\section*{Coherent states minimise the invariant spin uncertainty}

\paragraph{Premises and conventions.}
Angular momentum is measured in units of $\hbar$, and angles in formulas are in radians. The Hermitian operators $J_x,J_y,J_z$ act on one irreducible multiplet of spin $j=\tfrac12,1,\tfrac32,\dots$, of dimension $2j+1$, and obey
\begin{equation}
[J_x,J_y]=iJ_z\ \text{and cyclically},\qquad \mathbf J^2=J_x^2+J_y^2+J_z^2=j(j+1).
\label{eq:algebra}
\end{equation}
With $J_\pm=J_x\pm iJ_y$ and Condon--Shortley phases, the orthonormal basis $|j,m\rangle$, $m=-j,\dots,j$, satisfies
\begin{equation}
J_z|j,m\rangle=m|j,m\rangle,\qquad
J_\pm|j,m\rangle=\sqrt{(j\mp m)(j\pm m+1)}\,|j,m\pm1\rangle .
\label{eq:ladder}
\end{equation}
A state, pure or mixed, is a positive semidefinite operator $\rho$ of unit trace. For an observable $A$ we write $\langle A\rangle=\mathrm{Tr}(\rho A)$, $\mathrm{Var}\,A=\langle A^2\rangle-\langle A\rangle^2$ and $\sigma(A)=\sqrt{\mathrm{Var}\,A}$. The total variance and the length of the mean spin are
\begin{equation}
V=\mathrm{Var}\,J_x+\mathrm{Var}\,J_y+\mathrm{Var}\,J_z,\qquad \mu=|\langle\mathbf J\rangle| .
\end{equation}

\paragraph{Why the sum does not depend on the axes.}
Collect the fluctuations in the real symmetric covariance matrix
\begin{equation}
C_{\alpha\beta}=\tfrac12\langle J_\alpha J_\beta+J_\beta J_\alpha\rangle-\langle J_\alpha\rangle\langle J_\beta\rangle,\qquad \alpha,\beta=x,y,z .
\end{equation}
Expanding the square of $\mathbf u\cdot\mathbf J$ for a real unit vector $\mathbf u$ gives $\mathrm{Var}(\mathbf u\cdot\mathbf J)=\mathbf u^{T}C\,\mathbf u$. A change of axes by an orthogonal matrix $O$ replaces $C$ by $OCO^{T}$, which has the same trace, and this trace is $V$. The three second moments in the trace add up to $\langle\mathbf J^2\rangle$, and the three squared means add up to $\mu^2$. By \eqref{eq:algebra}, therefore,
\begin{equation}
V=j(j+1)-\mu^2 .
\label{eq:identity}
\end{equation}
The restriction to one multiplet enters here, by making $\langle\mathbf J^2\rangle$ the same for all states. Minimising $V$ is thus the same problem as maximising the length of the mean spin.

\paragraph{Why every component has the spectrum of $J_z$.}
Let $\mathbf n=(\sin\theta\cos\phi,\sin\theta\sin\phi,\cos\theta)$, and define the active rotation
\begin{equation}
U=e^{-i\phi J_z}e^{-i\theta J_y}.
\end{equation}
To find its action, put $Z(\theta)=e^{-i\theta J_y}J_ze^{i\theta J_y}$ and $X(\theta)=e^{-i\theta J_y}J_xe^{i\theta J_y}$. Differentiation brings down the commutators $-i[J_y,J_z]=J_x$ and $-i[J_y,J_x]=-J_z$, so that $Z'=X$ and $X'=-Z$. With $Z(0)=J_z$ and $X(0)=J_x$ the solution is
\begin{equation}
Z=J_z\cos\theta+J_x\sin\theta,\qquad X=J_x\cos\theta-J_z\sin\theta .
\end{equation}
By cyclic exchange of the axes, the rotation about $z$ takes $J_x$ to $J_x\cos\phi+J_y\sin\phi$ and $J_y$ to $J_y\cos\phi-J_x\sin\phi$. The two rotations together give
\begin{equation}
UJ_xU^\dagger=\mathbf e_1\cdot\mathbf J,\qquad UJ_yU^\dagger=\mathbf e_2\cdot\mathbf J,\qquad UJ_zU^\dagger=\mathbf n\cdot\mathbf J,
\label{eq:rotation}
\end{equation}
where $\mathbf e_1=(\cos\theta\cos\phi,\cos\theta\sin\phi,-\sin\theta)$ and $\mathbf e_2=(-\sin\phi,\cos\phi,0)$ complete $\mathbf n$ to a right-handed orthonormal triad. Since $U$ is unitary, $\mathbf n\cdot\mathbf J$ has the nondegenerate eigenvalues $m=-j,\dots,j$, with eigenvectors $|m;\mathbf n\rangle=U|j,m\rangle$. The \emph{coherent state} along $\mathbf n$ is defined as the eigenvector at the top of this spectrum:
\begin{equation}
|\mathbf n\rangle=U|j,j\rangle,\qquad (\mathbf n\cdot\mathbf J)|\mathbf n\rangle=j|\mathbf n\rangle .
\end{equation}
Because the eigenvalue is nondegenerate, any other rotation that carries the $z$ axis into $\mathbf n$ produces the same vector up to a phase.

\paragraph{Why the mean spin is no longer than $j$.}
If $\mu=0$, then \eqref{eq:identity} gives $V=j(j+1)>j$. If $\mu>0$, let the state choose the axis: set $\mathbf n=\langle\mathbf J\rangle/\mu$, so that $\mu=\langle\mathbf n\cdot\mathbf J\rangle$. The length of a vector has now become the mean of a single observable with a known spectrum. The probabilities $p_m=\langle m;\mathbf n|\rho|m;\mathbf n\rangle$ are nonnegative and sum to one, and $\mu=\sum_m mp_m$. Hence
\begin{equation}
j-\mu=\sum_{m=-j}^{j}(j-m)\,p_m\ge0 .
\label{eq:deficit}
\end{equation}
Subtracting $j$ from \eqref{eq:identity} leaves a difference of two squares,
\begin{equation}
V-j=(j-\mu)(j+\mu)\ge0 .
\label{eq:bound}
\end{equation}
Every state of the multiplet therefore has $j\le V\le j(j+1)$.

\paragraph{Why equality singles out the coherent states, even among mixtures.}
Suppose that $V=j$. Since $j+\mu>0$, equation \eqref{eq:bound} requires $\mu=j$. The sum in \eqref{eq:deficit} then vanishes, and since none of its terms is negative, $p_m=0$ for every $m<j$. This fixes the diagonal of $\rho$, and positivity fixes the rest. Write the spectral decomposition $\rho=\sum_r w_r|\psi_r\rangle\langle\psi_r|$, keeping the terms with $w_r>0$. For $m<j$,
\begin{equation}
0=p_m=\sum_r w_r\,|\langle m;\mathbf n|\psi_r\rangle|^2 ,
\end{equation}
so each $|\psi_r\rangle$ is orthogonal to all the eigenvectors below the top one. Each is thus proportional to $|\mathbf n\rangle$, and $\rho=|\mathbf n\rangle\langle\mathbf n|$. Conversely, a coherent state has $\mu\ge\langle\mathbf n\cdot\mathbf J\rangle=j$, which together with \eqref{eq:deficit} gives $\mu=j$ and $V=j$. We have proved
\begin{equation}
\boxed{\,V=j(j+1)-|\langle\mathbf J\rangle|^2\ge j,\qquad V=j\iff\rho=|\mathbf n\rangle\langle\mathbf n|\ \text{for some }\mathbf n .\,}
\label{eq:result}
\end{equation}
The premises used are the algebra \eqref{eq:algebra} on a single multiplet and the positivity and normalisation of $\rho$. The result consequently holds whatever Hamiltonian acts within the multiplet.

\paragraph{What near equality implies.}
For $\mu>0$, every term of \eqref{eq:deficit} with $m<j$ carries a factor $j-m\ge1$, so $j-\mu\ge1-p_j$. Inserting this into \eqref{eq:bound} gives
\begin{equation}
1-\langle\mathbf n|\rho|\mathbf n\rangle\le\frac{V-j}{j+\mu}\le\frac{V-j}{j}.
\label{eq:stability}
\end{equation}
The relative excess of $V$ over its minimum thus bounds the weight that the state has outside the coherent state along its own mean spin.

\paragraph{How the minimum is shared among the directions.}
By \eqref{eq:ladder}, the operators $J_\pm$ and $J_\pm^2$ change $m$, so their means in $|j,m\rangle$ vanish. In particular $\langle J_x\rangle=\langle J_y\rangle=0$. From the definition of $J_\pm$,
\begin{equation}
J_x^2-J_y^2=\tfrac12\left(J_+^2+J_-^2\right),\qquad J_xJ_y+J_yJ_x=\frac{1}{2i}\left(J_+^2-J_-^2\right),
\label{eq:quadratic}
\end{equation}
so the two transverse variances are equal and $C_{xy}=0$. Their sum is the mean of $\mathbf J^2-J_z^2$, whence
\begin{equation}
\mathrm{Var}\,J_x=\mathrm{Var}\,J_y=\tfrac12\left[j(j+1)-m^2\right],\qquad \mathrm{Var}\,J_z=0 .
\label{eq:mstate}
\end{equation}
The remaining entries vanish too, since $C_{xz}=m\langle J_x\rangle-\langle J_x\rangle m=0$, and likewise for $C_{yz}$. At $m=j$ the matrix $C$ is diagonal with entries $j/2$, $j/2$, $0$. Equation \eqref{eq:rotation} carries these moments over to the state $|\mathbf n\rangle$ and the triad $\mathbf e_1,\mathbf e_2,\mathbf n$. For any unit vector $\mathbf u$, a coherent state therefore has
\begin{equation}
\langle\mathbf u\cdot\mathbf J\rangle=j\,\mathbf u\cdot\mathbf n,\qquad
\mathrm{Var}(\mathbf u\cdot\mathbf J)=\frac j2\left[1-(\mathbf u\cdot\mathbf n)^2\right].
\label{eq:direction}
\end{equation}
The component along $\mathbf n$ is sharp, and every component perpendicular to $\mathbf n$ has variance $j/2$.

\paragraph{Why saturating the product relation is a different condition.}
Robertson's inequality for Hermitian operators on a finite-dimensional space reads
\begin{equation}
\sigma(A)\,\sigma(B)\ge\tfrac12\left|\langle[A,B]\rangle\right| .
\label{eq:robertson}
\end{equation}
For $J_x$ and $J_y$ its right side is $\tfrac12|\langle J_z\rangle|$, and $|j,j\rangle$ saturates it, both sides being $j/2$. The right side depends on the state, however, so saturation need not make $V$ minimal. To prove this, take $j=1$ and
\begin{equation}
|\chi\rangle=\cos\chi\,|1,1\rangle-\sin\chi\,|1,-1\rangle,\qquad 0<\chi<\frac\pi4 .
\label{eq:example}
\end{equation}
The two values of $m$ differ by two, so $\langle J_x\rangle=\langle J_y\rangle=0$, while $\langle J_z\rangle=\cos2\chi$ and $\langle J_z^2\rangle=1$. Hence $\langle J_x^2+J_y^2\rangle=2-1=1$. Equation \eqref{eq:ladder} gives $J_+^2|1,-1\rangle=2|1,1\rangle$, and \eqref{eq:quadratic} then gives $\langle J_x^2-J_y^2\rangle=-\sin2\chi$. It follows that
\begin{equation}
\mathrm{Var}\,J_x=\frac{1-\sin2\chi}{2},\qquad \mathrm{Var}\,J_y=\frac{1+\sin2\chi}{2},\qquad V=1+\sin^22\chi .
\label{eq:squeezed}
\end{equation}
The product of the two variances is $\tfrac14\cos^22\chi=\tfrac14\langle J_z\rangle^2$, so \eqref{eq:robertson} is saturated throughout the range of $\chi$. Yet $V>1$, and by \eqref{eq:result} none of these states is coherent.

\paragraph{Where $N=2j$ comes from.}
Take $N$ spins $\tfrac12$ and let $\mathbf J=\sum_{k=1}^N\mathbf s^{(k)}$. The state with all spins up has $J_z=N/2$ and is annihilated by $J_+$. The identity $\mathbf J^2=J_-J_++J_z(J_z+1)$ identifies it as $|j,j\rangle$ with $j=N/2$. The lowering operator treats all spins alike, so repeated lowering generates the permutation-symmetric states. Thus $|j,m\rangle$ is the normalised sum of the $\binom{N}{j+m}$ orthonormal products with $N_a=j+m$ spins up and $N_b=j-m$ spins down.

The same two numbers label the states of two independent boson modes with $[a,a^\dagger]=[b,b^\dagger]=1$ and vacuum $|0\rangle$. In this, the Schwinger realisation,
\begin{equation}
J_+=a^\dagger b,\quad J_-=b^\dagger a,\quad J_z=\tfrac12(a^\dagger a-b^\dagger b),\quad
|j,m\rangle=\frac{(a^\dagger)^{N_a}(b^\dagger)^{N_b}}{\sqrt{N_a!\,N_b!}}|0\rangle .
\end{equation}
The operator $a^\dagger b$ moves one quantum with amplitude $\sqrt{N_b(N_a+1)}=\sqrt{(j-m)(j+m+1)}$, which reproduces \eqref{eq:ladder}. The total number of quanta is $N=2j$.

\paragraph{Why the transverse variance is projection noise.}
Operators of different spins commute, so $U$ factorises into identical one-spin rotations. Each takes $|{\uparrow}\rangle$ to $\xi|{\uparrow}\rangle+\eta|{\downarrow}\rangle$, with $\xi=e^{-i\phi/2}\cos(\theta/2)$ and $\eta=e^{i\phi/2}\sin(\theta/2)$. A coherent state is therefore a product of $N$ identical one-spin states. Multiplying out the product and collecting the terms of equal $m$ gives
\begin{equation}
|\mathbf n\rangle=\sum_{m=-j}^{j}\binom{N}{j+m}^{1/2}\xi^{\,j+m}\eta^{\,j-m}|j,m\rangle
=\frac{(\xi a^\dagger+\eta b^\dagger)^N}{\sqrt{N!}}|0\rangle ,
\label{eq:binomial}
\end{equation}
where the second form follows from the binomial theorem. The states of minimal $V$ are thus those with all $N$ bosons in one mode. By \eqref{eq:binomial}, the number $N_a=j+m$ has a binomial distribution with probability $p=\cos^2(\theta/2)$ per trial, so
\begin{equation}
\langle J_z\rangle=Np-\frac N2=j\cos\theta,\qquad \mathrm{Var}\,J_z=Np(1-p)=\frac j2\sin^2\theta ,
\end{equation}
in agreement with \eqref{eq:direction}. At $\theta=\pi/2$ the measured axis is transverse, and each spin independently yields $\pm\tfrac12$ with equal probabilities, contributing a variance of $\tfrac14$. Their sum $N/4=j/2$ is what is meant by projection noise.

\paragraph{How a variance becomes an angle.}
Rotate a state by $e^{-i\epsilon J_y}$ and infer $\epsilon$ from the mean of an observable $A$. Where the slope of this mean is nonzero, define the angular noise of one measurement by first-order error propagation:
\begin{equation}
\delta\epsilon=\frac{\sigma(A)}{|d\langle A\rangle/d\epsilon|},\qquad \frac{d\langle A\rangle}{d\epsilon}=i\langle[J_y,A]\rangle .
\label{eq:noise}
\end{equation}
All moments refer to the rotated state, and the second relation follows by differentiating $e^{i\epsilon J_y}Ae^{-i\epsilon J_y}$. For $A=J_x$ the slope is $\langle J_z\rangle$, so $\delta\epsilon=\sigma(J_x)/|\langle J_z\rangle|$.

The rotation turns $|j,j\rangle$ into the coherent state along $(\sin\epsilon,0,\cos\epsilon)$. By \eqref{eq:direction}, it has $\langle J_z\rangle=j\cos\epsilon$ and $\mathrm{Var}\,J_x=\tfrac j2\cos^2\epsilon$. For $|\epsilon|<\pi/2$ the cosines cancel, leaving
\begin{equation}
\boxed{\,\delta\epsilon_{\rm coh}=\frac{\sqrt{j/2}}{j}=\frac{1}{\sqrt{2j}}=\frac{1}{\sqrt N}\,}
\label{eq:sql}
\end{equation}
Since \eqref{eq:direction} is symmetric about $\mathbf n$, the same value holds for a tilt about any transverse axis.

\paragraph{For which states $1/\sqrt N$ is a limit.}
Consider any product state of the $N$ spins, symmetric or not, and any observable $A$. The rotation acts on each spin separately, so the rotated state is again a product, and the variances of the individual spins add. Since $(s_y^{(k)})^2=\tfrac14$, each is at most $\tfrac14$, and $\mathrm{Var}\,J_y\le N/4$. Equations \eqref{eq:robertson} and \eqref{eq:noise} then give
\begin{equation}
\left|\frac{d\langle A\rangle}{d\epsilon}\right|\le2\,\sigma(J_y)\,\sigma(A)\le\sqrt N\,\sigma(A).
\end{equation}
A separable state is a mixture of product states with weights $w_r$; let $\sigma_r(A)$ be the standard deviation in the $r$th of them. The slope is linear in the state, so
\begin{equation}
\left|\frac{d\langle A\rangle}{d\epsilon}\right|\le\sqrt N\sum_r w_r\sigma_r(A)\le\sqrt N\Big[\sum_r w_r\sigma_r(A)^2\Big]^{1/2}\le\sqrt N\,\sigma(A).
\end{equation}
The second step is the Cauchy--Schwarz inequality. The third holds because the variance of a mixture is the average of the variances plus the nonnegative variance of the means. Every separable state therefore has $\delta\epsilon\ge1/\sqrt N$. This is the projection noise limit, and by \eqref{eq:sql} coherent states attain it.

The premise of separability cannot be dropped. For the state \eqref{eq:example}, with $N=2$ and $A=J_x$, equation \eqref{eq:squeezed} gives at $\epsilon=0$
\begin{equation}
(\delta\epsilon)^2=\frac{1-\sin2\chi}{2\cos^22\chi}=\frac{1}{2(1+\sin2\chi)}<\frac12 .
\end{equation}
That state is consequently entangled. It has less angular noise about one axis than a coherent state, although its total variance is larger.

The plot below follows both quantities for the state $|\chi\rangle$, with $j=1$ and $N=2$, showing the total variance $V$ and the squared angular noise $(\delta\epsilon)^2$ divided by their coherent-state values $j$ and $1/N$. The curves meet only at $\chi=0$, where the state is coherent. As $\chi$ approaches $\pi/4$, the squared noise falls towards half the projection noise value, while $V$ rises towards its upper bound $j(j+1)=2$.

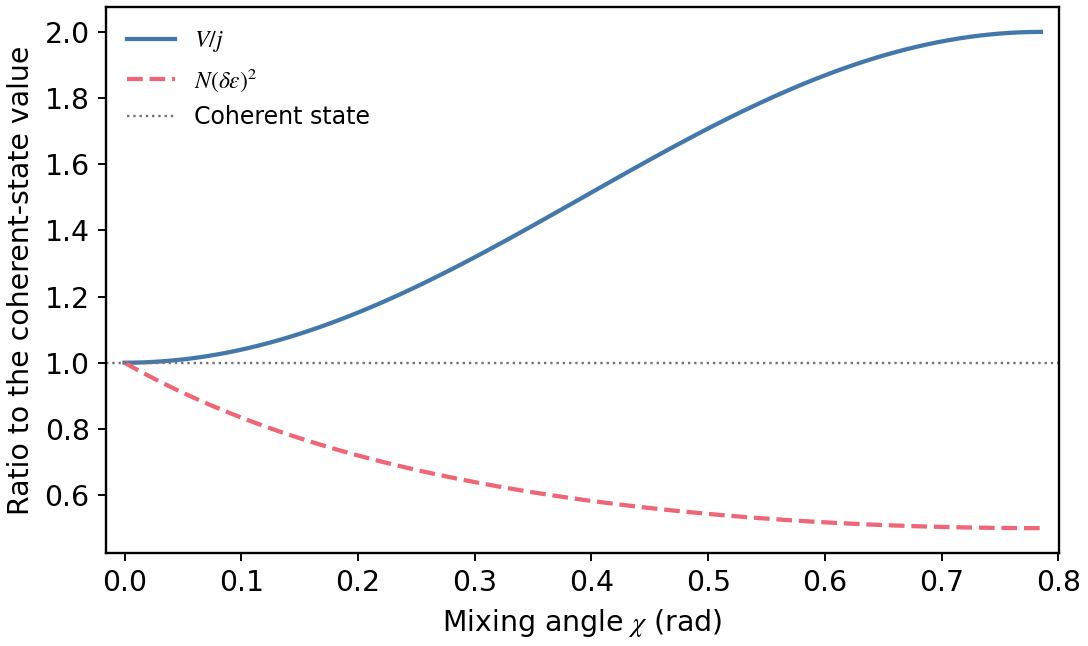

\paragraph{Why the cone angle differs from the angular noise.}
The vector model represents the spin by an arrow of length $\sqrt{\langle\mathbf J^2\rangle}=\sqrt{j(j+1)}$ lying on a cone about the mean spin. For $\mu>0$, define the half-angle $\vartheta$ of the cone by requiring the projection of the arrow on the axis to be $\mu$. With \eqref{eq:identity},
\begin{equation}
\cos\vartheta=\frac{\mu}{\sqrt{j(j+1)}},\qquad \sin^2\vartheta=\frac{V}{j(j+1)},\qquad \tan\vartheta=\frac{\sqrt V}{\mu}.
\label{eq:cone}
\end{equation}
The radius of the base of the cone is thus $\sqrt V$, and \eqref{eq:result} says that the coherent states have the narrowest cone. Setting $V=\mu=j$ gives its half-angle $\vartheta_0$:
\begin{equation}
\tan\vartheta_0=\frac{1}{\sqrt j}=\sqrt2\;\delta\epsilon_{\rm coh}.
\label{eq:cone0}
\end{equation}
The factor $\sqrt2$ arises because the squared radius contains both transverse variances, $j/2+j/2$, whereas \eqref{eq:sql} contains one of them.

\paragraph{Numerical illustration: the cone of Ho$^{3+}$ in LiYF$_4$.}
Model the ion by an assumed configuration $4f^{10}$ in Russell--Saunders coupling. By Hund's rules its four holes give $S=2$ and $L=3+2+1+0=6$, and a shell more than half filled has $J=L+S$ in its lowest multiplet. We therefore take an isolated multiplet with the assumed spin $j=8$, and suppose that the host mixes states within it but admixes no other multiplet. The numbers below belong to this model. Its boson realisation has $N=2j=16$ quanta, a count fixed by $j$ and distinct from the number of $4f$ electrons.

To represent mixing by the host, compare the coherent state $|j,j\rangle$ with the assumed state
\begin{equation}
|\psi\rangle=\sqrt{1-q}\,|j,j\rangle+\sqrt q\,|j,j-4\rangle ,
\end{equation}
with an assumed weight $q=0.1$. Operators linear or quadratic in $\mathbf J$ change $m$ by at most two, so they have no matrix element between the two components. The first and second moments are therefore weighted averages of those of the components. The mean spin lies along $z$, and \eqref{eq:mstate} gives
\begin{equation}
\begin{aligned}
\mu&=j-4q,\qquad \mathrm{Var}\,J_z=16\,q(1-q),\\
\mathrm{Var}\,J_x&=\mathrm{Var}\,J_y=\tfrac12\left[j(j+1)-(1-q)j^2-q(j-4)^2\right].
\end{aligned}
\end{equation}
The total variance follows from \eqref{eq:identity}, the angular noise from \eqref{eq:noise} with $A=J_x$ at $\epsilon=0$, and the half-angle from \eqref{eq:cone}. In both states the arrow has length $\sqrt{j(j+1)}=8.49$.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Coherent state & State $|\psi\rangle$\\
\hline
Mean spin $\mu$ & 8.00 & 7.60\\
$\mathrm{Var}\,J_x=\mathrm{Var}\,J_y$ & 4.00 & 6.40\\
$\mathrm{Var}\,J_z$ & 0 & 1.44\\
Total variance $V$ & 8.00 & 14.24\\
Angular noise $\delta\epsilon$ (rad) & 0.250 & 0.333\\
Angular noise $\delta\epsilon$ (degrees) & 14.3 & 19.1\\
Cone half-angle $\vartheta$ (degrees) & 19.5 & 26.4\\
\hline
\end{tabular}
\end{center}

The admixture shortens the mean spin by 5.0 per cent and raises the total variance by 78.0 per cent. The weight $q$ outside the coherent state lies below the bound $(V-j)/j=0.78$ of \eqref{eq:stability}. By \eqref{eq:result} and \eqref{eq:cone0}, no state of the model multiplet, pure or mixed, has a cone half-angle below 19.5 degrees. The states that reach this value are the coherent ones, whose angular noise about each transverse axis is $1/\sqrt N=0.250$ rad, or 14.3 degrees.